# Reading an unlabelled mesh shape from a density curve

**Question:** The legend in panel (b) says only "rhombus 1, 2, 3". The three meshes differ in the half-diagonal $h$, but no values are given. Can I recover $h$ from the curves?

**Reply:** Yes, for all three. Two of them give it away by where they vanish, the third by its height.

The calculation is a single implicit time step of field-free electron diffusion on the two triangles in panel (a), using finite volumes. All electrons start in the cell of node A. Look first for the narrow notches in panel (b), where a dashed branch meets a solid one.

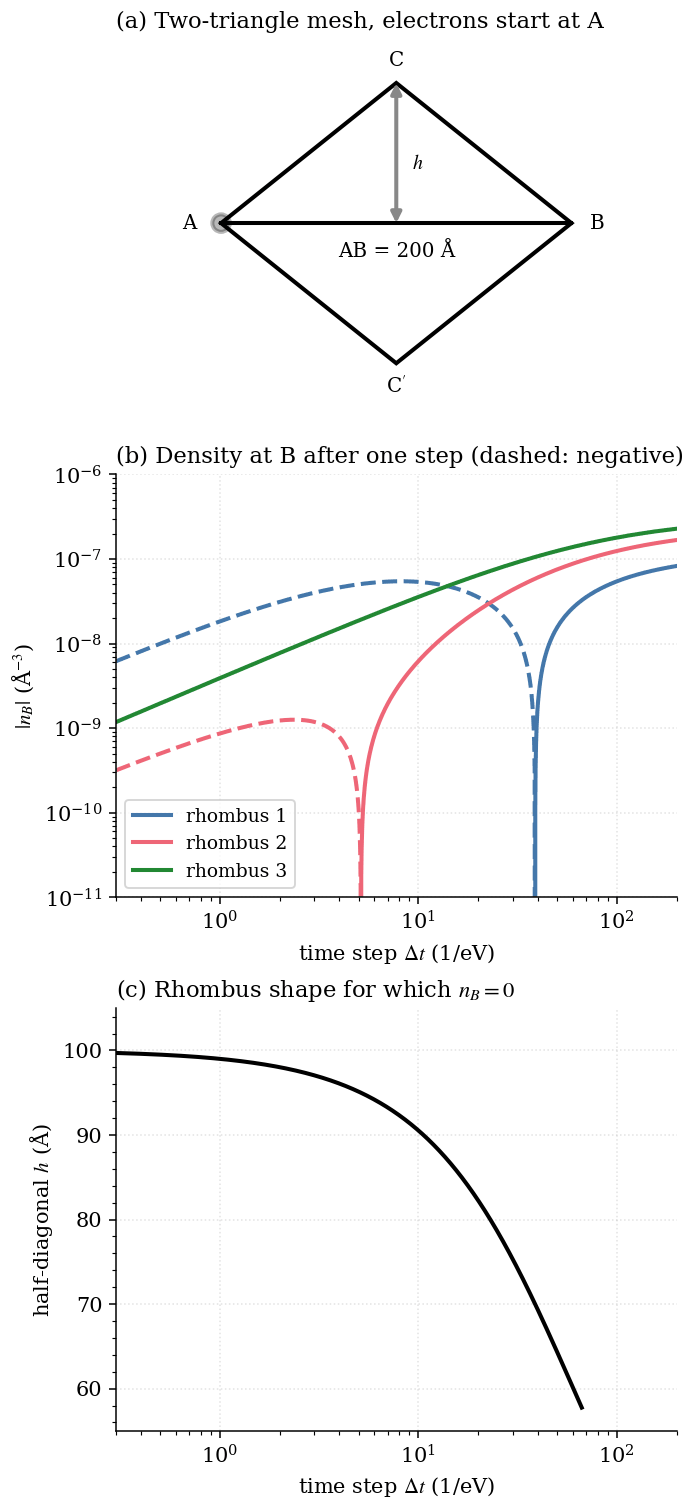

**Rhombus 1 and 2: use the notch**

Electrons reach B along the edge AB or by the detour through C and C′. If $h<100$ Å, the angles at C and C′ add up to more than 180°, and the finite-volume weight of edge AB becomes negative. The direct contribution to the density at B then has the wrong sign. For short steps it grows as $\Delta t$, while the detour, which needs two transfers, grows as $\Delta t^2$. The detour therefore wins eventually, and the notch marks the step at which the two cancel.

Panel (c) shows which shape cancels at which step, and its time axis lines up with that of panel (b). For the salmon curve, the notch lies just above $\Delta t = 5$/eV. Go straight down to the black curve and you get $h\approx 95$ Å.

Now do the same with the blue notch. You should land on one of the labelled horizontal grid lines, and that is your $h$ for rhombus 1.

The notch is a good thing to measure because the equations are linear: doubling the initial density raises the whole curve but leaves the notch in place. You do need the diffusion coefficient, since it sets the time scale. Here it is $D=100$ eV Å$^2$, with $\hbar=1$.

**Rhombus 3: use the height**

The green curve has no notch, so panel (c) can't help. Its left end can. There the density rises by about a factor of ten per decade of time, so it is proportional to $\Delta t$. A square, $h=100$ Å, would have zero direct weight and start as $\Delta t^2$. Here the direct edge is at work, with a positive sign.

For short steps,

$$n_B\approx n_0\,\Delta t\,\frac{Dw}{V_B},$$

where $n_0=10^{-6}$ Å$^{-3}$ is the initial density at A, $w$ the weight of edge AB (face length divided by edge length), and $V_B$ the cell area at B. With $x=h/(100\ \text{Å})$, the geometry gives

$$w=\frac{1}{2}\left(x-\frac{1}{x}\right),\qquad V_B=2500\left(3x-\frac{1}{x}\right)\ \text{Å}^2,$$

and so

$$\frac{n_B}{n_0\,\Delta t}\approx\frac{x^2-1}{50\,(3x^2-1)}\ \text{eV}.$$

At $\Delta t=1$/eV I read $n_B\approx4\times10^{-9}$ Å$^{-3}$ from the green curve. The left side is then 0.004 eV, which gives

$$x^2-1=0.2\,(3x^2-1)\quad\Rightarrow\quad x^2=2,$$

or $h\approx 140$ Å. A 5% error in the height moves this by roughly 4 Å. Unlike the notch, this method also needs $n_0$.

**If you need a decision as well**

Suppose you had tested the three meshes only at $\Delta t=100$/eV. Follow that vertical grid line up through panel (b): every curve it meets is solid, so all three would pass. Yet two of them return negative densities once the step is short enough. The value of $h$ is the safer test: below 100 Å, cut the rhombus along CC′ instead, which makes the diagonal's weight positive.

The parameters are round model values chosen to expose the signs in the matrix, so don't read the times as real carrier transit times.